# Rim curvature and the hot edge of an overhanging wafer

## Statement

A thin wafer of thickness $d$ and thermal conductivity $k$ absorbs a uniform flux $q$ from an ion beam. A clamp cools it with heat-transfer coefficient $h$, except on an overhang of width $L$ along the rim. If the rim is straight, the cooled region is infinitely wide and radiation is left out, the steady rise of the edge above the coolant is

$$\theta_s=\frac{q}{h}+\frac{qL}{\sqrt{hkd}}+\frac{qL^2}{2kd}.\tag{1}$$

The assumption examined here is the straight rim. For a circular wafer of radius $R$ on a concentric cooled area of radius $a=R-L$, the edge rise is $\theta_e=\theta_s+\Delta$. The first term of $\Delta$ in powers of $1/a$ is

$$\Delta_1=\frac{qL}{2ha}\left(1+\frac{L}{\lambda}+\frac{L^2}{3\lambda^2}\right),\qquad \lambda=\sqrt{\frac{kd}{h}},\tag{2}$$

where $\lambda$ is the length over which a temperature disturbance decays in the cooled region. The expansion requires both $a\gg L$ and $a\gg\lambda$. Three further results are proved below.

- For all positive values of the parameters, $\Delta>qL/(2ha)$. Equation (1) therefore underestimates the edge rise of a disc, by at least an amount that contains neither $k$ nor $d$.
- When $\lambda^2>aL$, the curvature correction exceeds the last term kept in (1).
- Take a 150 mm SiC wafer with $L$ = 2 mm, $h$ = 300 W/(m² K) and $q$ = 20 kW/m², represented by a model wafer with an assumed conductivity of 300 W/(m K) and an assumed thickness of 0.4 mm. Equation (1) gives 73.7 K, the first correction adds 1.01 K, and the full curvature correction is 1.30 K.

## Premises and notation

The state is steady. The wafer is thin in the sense that its temperature is taken as uniform through the thickness. The in-plane conductivity $k$ is isotropic and independent of temperature. The flux $q$ is constant in time and covers the whole face, overhang included. The coefficient $h$ and the coolant temperature are uniform over the cooled area. No heat leaves through the faces of the overhang or through the rim, and radiation is omitted everywhere. These premises are kept throughout, and they define the range of validity of all the results.

Let $\theta$ be the temperature above that of the coolant. The heat conducted along the wafer, per unit length of a line drawn on it, is $-kd\,\nabla\theta$. The heat balance of an element of area is then

$$kd\,\nabla^2\theta-h\theta+q=0\quad\text{(cooled area)},\qquad kd\,\nabla^2\theta+q=0\quad\text{(overhang)}.\tag{3}$$

Both $\theta$ and its normal derivative are continuous at the boundary of the cooled area, and the normal derivative vanishes at the rim. Three ratios of lengths will be used:

$$u=\frac{L}{\lambda},\qquad \varepsilon=\frac{L}{a},\qquad z=\frac{a}{\lambda}=\frac{u}{\varepsilon}.$$

Since $kd=h\lambda^2$ and $\sqrt{hkd}=h\lambda$, equation (1) can be written $\theta_s=(q/h)(1+u+u^2/2)$.

## Where the straight rim enters

Let $x$ be the distance outward from the boundary of the cooled area. A straight rim means that $\nabla^2\theta$ is replaced by $d^2\theta/dx^2$. On the overhang, one integration of (3) with zero slope at $x=L$ gives

$$\frac{d\theta}{dx}=\frac{q(L-x)}{kd}.$$

The overhang thus delivers the heat flow $qL$ per unit length to the cooled region. A second integration gives the temperature difference $qL^2/(2kd)$ across it.

In the cooled region, the solution that stays bounded as $x\to-\infty$ is $\theta=q/h+Be^{x/\lambda}$. Continuity of the slope at $x=0$ requires $B/\lambda=qL/(kd)$, so that $B=qL/\sqrt{hkd}$. The sum of $q/h$, $B$ and the difference across the overhang is (1).

On a disc, with $r=a+x$, the Laplacian is

$$\nabla^2\theta=\frac{d^2\theta}{dr^2}+\frac{1}{r}\frac{d\theta}{dr}.$$

The straight-rim assumption is the omission of the second term, which expresses the shrinking of the conducting cross-section $2\pi r d$ as the heat moves inward. Its size relative to the first term follows from the solution just found. On the overhang the ratio of their magnitudes is $(L-x)/r$, which is at most $L/a$. In the cooled region near $r=a$ the ratio is $\lambda/a$. There are therefore two small parameters, and a narrow overhang, $L\ll a$, does not by itself make the second one small.

## Solution for the disc

On the overhang, (3) reads $kd\,(r\theta')'=-qr$, where the prime denotes $d/dr$. With $\theta'(R)=0$,

$$\theta'(r)=\frac{q\,(R^2-r^2)}{2kd\,r}.\tag{4}$$

The heat flow delivered per unit length of the circle $r=a$ is

$$kd\,\theta'(a)=\frac{q(R^2-a^2)}{2a}=qL\left(1+\frac{\varepsilon}{2}\right).\tag{5}$$

Integration of (4) from $a$ to $R$ gives the difference across the overhang:

$$\theta(R)-\theta(a)=\frac{qL^2}{2kd}\,f(\varepsilon),\qquad f(\varepsilon)=\frac{1}{L^2}\int_a^R\frac{R^2-r^2}{r}\,dr=\frac{(1+\varepsilon)^2\ln(1+\varepsilon)-\varepsilon-\varepsilon^2/2}{\varepsilon^2}.\tag{6}$$

In the cooled area, $\theta-q/h$ obeys the modified Bessel equation of order zero in the variable $r/\lambda$. The solution that is finite at the centre is a multiple of $I_0(r/\lambda)$. The derivative of $I_0$ is $I_1$, so matching the slope to (5) gives

$$\theta(r)=\frac{q}{h}\left[1+u\left(1+\frac{\varepsilon}{2}\right)\frac{I_0(r/\lambda)}{I_1(z)}\right],\qquad r\le a.\tag{7}$$

The slopes of (4) and (7) are positive for $0<r<R$, so the rim is the hottest place on the wafer. Adding (6) to the value of (7) at $r=a$ gives the edge rise in closed form:

$$\theta_e=\frac{q}{h}\left[1+u\left(1+\frac{\varepsilon}{2}\right)g(z)+\frac{u^2}{2}f(\varepsilon)\right],\qquad g(z)=\frac{I_0(z)}{I_1(z)}.\tag{8}$$

Curvature appears in three factors, each of which equals 1 for a straight rim. The factor $1+\varepsilon/2$ is the extra heat collected by an annulus per unit length of its inner boundary. The factor $g$ multiplies the thermal resistance that the cooled region offers to this heat. The factor $f$ multiplies the temperature difference across the overhang.

Equation (7) satisfies the overall heat balance. Because $\int_0^z tI_0(t)\,dt=zI_1(z)$, its mean over the cooled area is $(q/h)(1+\varepsilon)^2=qR^2/(ha^2)$. The clamp therefore removes the absorbed power $\pi R^2q$.

## The first correction

Expansion of the logarithm in (6) gives

$$f(\varepsilon)=1+\frac{\varepsilon}{3}-\frac{\varepsilon^2}{12}+O(\varepsilon^3).$$

For $g$, the relations $dI_0/dz=I_1$ and $dI_1/dz=I_0-I_1/z$ lead to

$$\frac{dg}{dz}=1-g^2+\frac{g}{z}.\tag{9}$$

At large $z$, each of $I_0$ and $I_1$ is $e^z/\sqrt{2\pi z}$ times an asymptotic series in $1/z$ that begins with 1. Hence $g=1+c_1/z+c_2/z^2+\dots$. In (9), the terms in $1/z$ give $0=1-2c_1$, and those in $1/z^2$ give $-c_1=c_1-c_1^2-2c_2$. It follows that

$$g(z)=1+\frac{1}{2z}+\frac{3}{8z^2}+O(z^{-3}).$$

Now insert both series in (8), put $1/z=\varepsilon/u$, and collect powers of $\varepsilon$ at fixed $u$. This is the expansion in $1/a$ at fixed $L$ and $\lambda$. The order zero reproduces (1). The first order is

$$\Delta_1=\frac{q}{h}\left(\frac{\varepsilon}{2}+\frac{u\varepsilon}{2}+\frac{u^2\varepsilon}{6}\right)=\frac{qL}{2ha}+\frac{qL^2}{2a\sqrt{hkd}}+\frac{qL^3}{6akd},\tag{10}$$

which is (2). Its three terms come, in this order, from $g$, from $1+\varepsilon/2$ and from $f$.

For $L\ll\lambda$ the first term dominates. It is the product of the middle term of (1), $qL/(h\lambda)$, and the relative correction $\lambda/(2a)$. The length $\lambda$ cancels in this product, and with it the conductivity and the thickness.

The second order is

$$\Delta_2=\frac{q}{h}\,\varepsilon^2\left(\frac{3}{8u}+\frac14-\frac{u^2}{24}\right).\tag{11}$$

For $u\ll1$ the ratio $\Delta_2/\Delta_1$ approaches $3\lambda/(4a)$. The accuracy of the first correction for $L\ll\lambda$ is thus set by $\lambda/a$.

## Bounds at any radius

The function $g$ satisfies

$$1+\frac{1}{2z}<g(z)<1+\frac{2}{z}\qquad(z>0).\tag{12}$$

To prove this, let $p(z)$ be either bound. At a point where $g=p$, equation (9) gives

$$\frac{d(g-p)}{dz}=1-p^2+\frac{p}{z}-\frac{dp}{dz}.$$

The right side equals $3/(4z^2)$ for the lower bound and $-3/z$ for the upper bound. The power series of the Bessel functions give $g=2/z+z/4+O(z^3)$, so both inequalities hold near $z=0$. For the lower bound, $g-p$ starts positive and would need a slope of zero or less at its first zero, where the slope has just been shown to be positive. For the upper bound, $g-p$ starts negative and would need a slope of zero or more at its first zero, where the slope is negative. Neither zero can exist, and (12) follows.

The integrand in (6) can be written as $2(R-r)+(R-r)^2/r$. The first part contributes 1 to $f$. The second is positive, and replacing $r$ by $a$ in its denominator enlarges it. Hence $1<f<1+\varepsilon/3$. Inserting these bounds and (12) in (8), and subtracting (1), gives

$$\frac{qL}{2ha}\left(1+u+\frac{\varepsilon}{2}\right)<\Delta<\frac{qL}{ha}\left(2+\varepsilon+\frac{u}{2}+\frac{u^2}{6}\right).\tag{13}$$

The left inequality proves that $\Delta>qL/(2ha)$. The ratio of $qL/(2ha)$ to the last term of (1) is $\lambda^2/(aL)$, which proves that $\Delta$ exceeds that term when $\lambda^2>aL$.

The upper bound is approached as $kd\to\infty$ at fixed $a$ and $L$. Then $u\to0$ and $ug\to2\varepsilon$, and (8) tends to $qR^2/(ha^2)$, the rise of an isothermal wafer that absorbs on the area $\pi R^2$ and is cooled on the area $\pi a^2$. In the same limit (1) tends to $q/h$ and misses the heat absorbed by the overhang.

## Size of the correction in the setting

The given dimensions are $R$ = 75 mm and $a$ = 73 mm, so that $\varepsilon$ = 0.0274. The given data fix $q/h$ = 66.67 K and the lower bound $qL/(2ha)$ = 0.913 K, whatever the conductivity and thickness.

The remaining figures rest on the assumed $k$ and $d$. They belong to the model wafer and are not properties of SiC. The decay length is $\lambda$ = 20 mm, which gives $u$ = 0.100 and $z$ = 3.65. Of the two small parameters, $\lambda/a$ = 0.274 is the larger, and $\lambda^2/(aL)$ = 2.74.

| Contribution to the edge rise | Value (K) |
|---|---|
| Uniformly cooled wafer, $q/h$ | 66.667 |
| Heat of the overhang entering the cooled region, $qL/\sqrt{hkd}$ | 6.667 |
| Difference across the overhang, $qL^2/(2kd)$ | 0.333 |
| **Straight rim, equation (1)** | 73.667 |
| First order, from $g$ | 0.913 |
| First order, from $1+\varepsilon/2$ | 0.091 |
| First order, from $f$ | 0.003 |
| **First correction, equation (10)** | 1.008 |
| Second order, equation (11) | 0.200 |
| Remainder, $\Delta-\Delta_1-\Delta_2$ | 0.093 |
| **Disc, equation (8)** | 74.967 |

The first correction is 1.4 % of the straight-rim rise and 14 % of the part of that rise caused by the overhang, $\theta_s-q/h$. It is 3.0 times the last term of (1), so that term is smaller than the error made by treating the rim as straight.

The full correction, $\Delta$ = 1.30 K, lies between the bounds of 1.02 K and 3.80 K from (13). The first order supplies 77 % of it, and the first two orders together supply 93 %.

### Dependence on the assumed conductivity

The table repeats the calculation for two further assumed conductivities at the same thickness.

| $k$ (W/(m K)) | $\lambda$ (mm) | $\theta_s-q/h$ (K) | $\Delta_1$ (K) | $\Delta$ (K) |
|---|---|---|---|---|
| 100 | 11.5 | 12.55 | 1.08 | 1.23 |
| 300 | 20.0 | 7.00 | 1.01 | 1.30 |
| 500 | 25.8 | 5.36 | 0.99 | 1.41 |

From the first row to the last, the straight-rim excess $\theta_s-q/h$ falls by more than half, while $\Delta_1$ changes by less than a tenth, because its leading term does not contain $k$. The full correction grows from 9.8 % to 26 % of that excess.

The comparison of $\Delta$ with its expansion is continued in the plot over a wider range of assumed $k$, at $d$ = 0.4 mm and the given $R$, $L$, $h$ and $q$. The full correction stays above the bound $qL/(2ha)$, while $\Delta_1$ and $\Delta_1+\Delta_2$ fall further short of it as $k$, and with it $\lambda/a$, increases. The last term of (1) drops below the bound at $\lambda^2=aL$, where $k$ = 110 W/(m K), so at any higher conductivity it is smaller than the error made by treating the rim as straight.

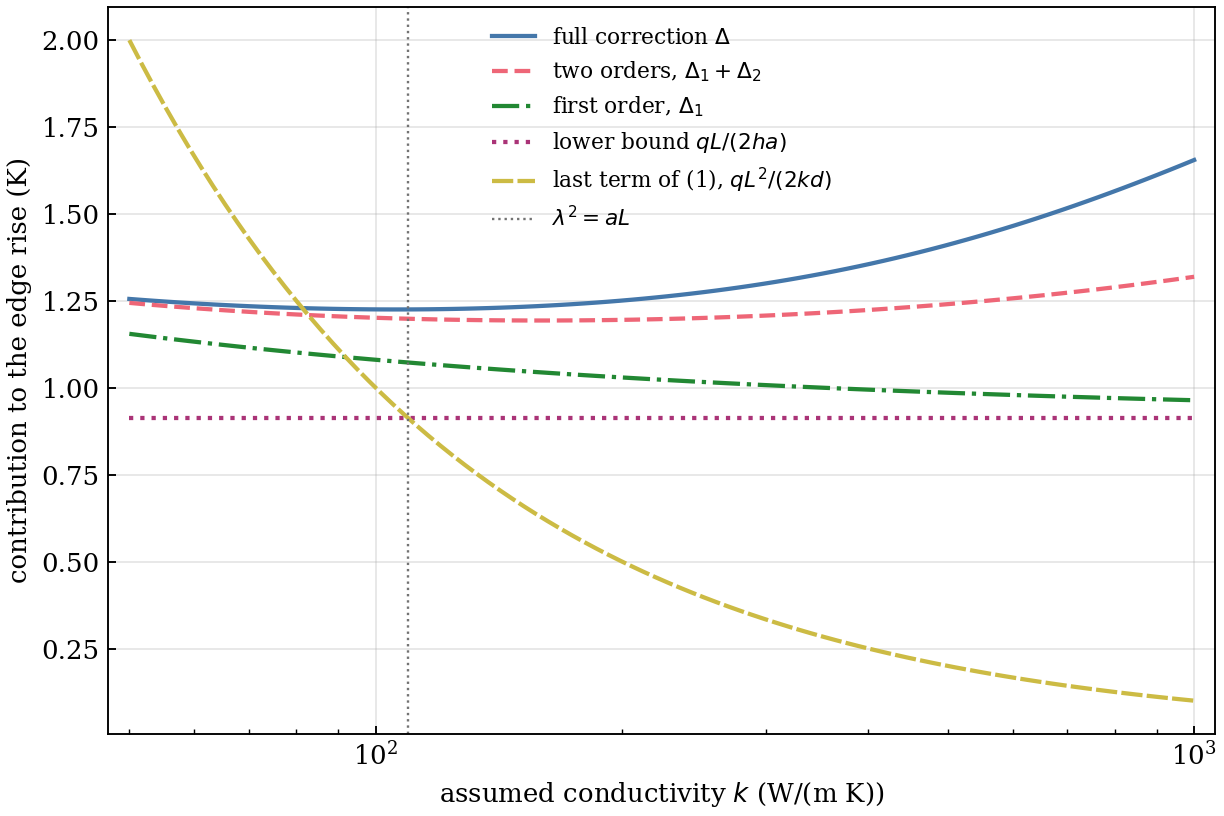

### Curvature and finite width

A disc differs from the geometry of (1) in its finite width as well as in its curvature. The two effects can be separated with a straight strip whose cooled part has half-width $a$, with an overhang $L$ on each side. The slope vanishes on the midline $x=-a$ and equals $qL/(kd)$ at $x=0$, so in the cooled part

$$\theta=\frac{q}{h}\left[1+u\,\frac{\cosh[(x+a)/\lambda]}{\sinh z}\right].$$

The edge rise of the strip exceeds (1) by $(q/h)\,u\,(\coth z-1)=2(q/h)\,u/(e^{2z}-1)$. This falls exponentially with $z$ and contributes to no power of $1/a$. For the model wafer it is 0.009 K, less than one hundredth of $\Delta$. The correction found for the disc is therefore due to curvature, apart from this small share.

### Edge against centre

In the straight-rim model the interior of the wafer is at $q/h$, and the edge is hotter than the interior by 7.00 K. On the disc, (7) puts the centre above $q/h$ by

$$\theta(0)-\frac{q}{h}=\frac{q}{h}\,\frac{u\,(1+\varepsilon/2)}{I_1(z)},$$

which is 0.95 K for the model wafer. The difference between edge and centre is then 7.35 K. Replacing the straight rim by the disc thus raises the edge above the coolant by a further 1.30 K, but increases the temperature difference across the wafer by the smaller amount of 0.35 K.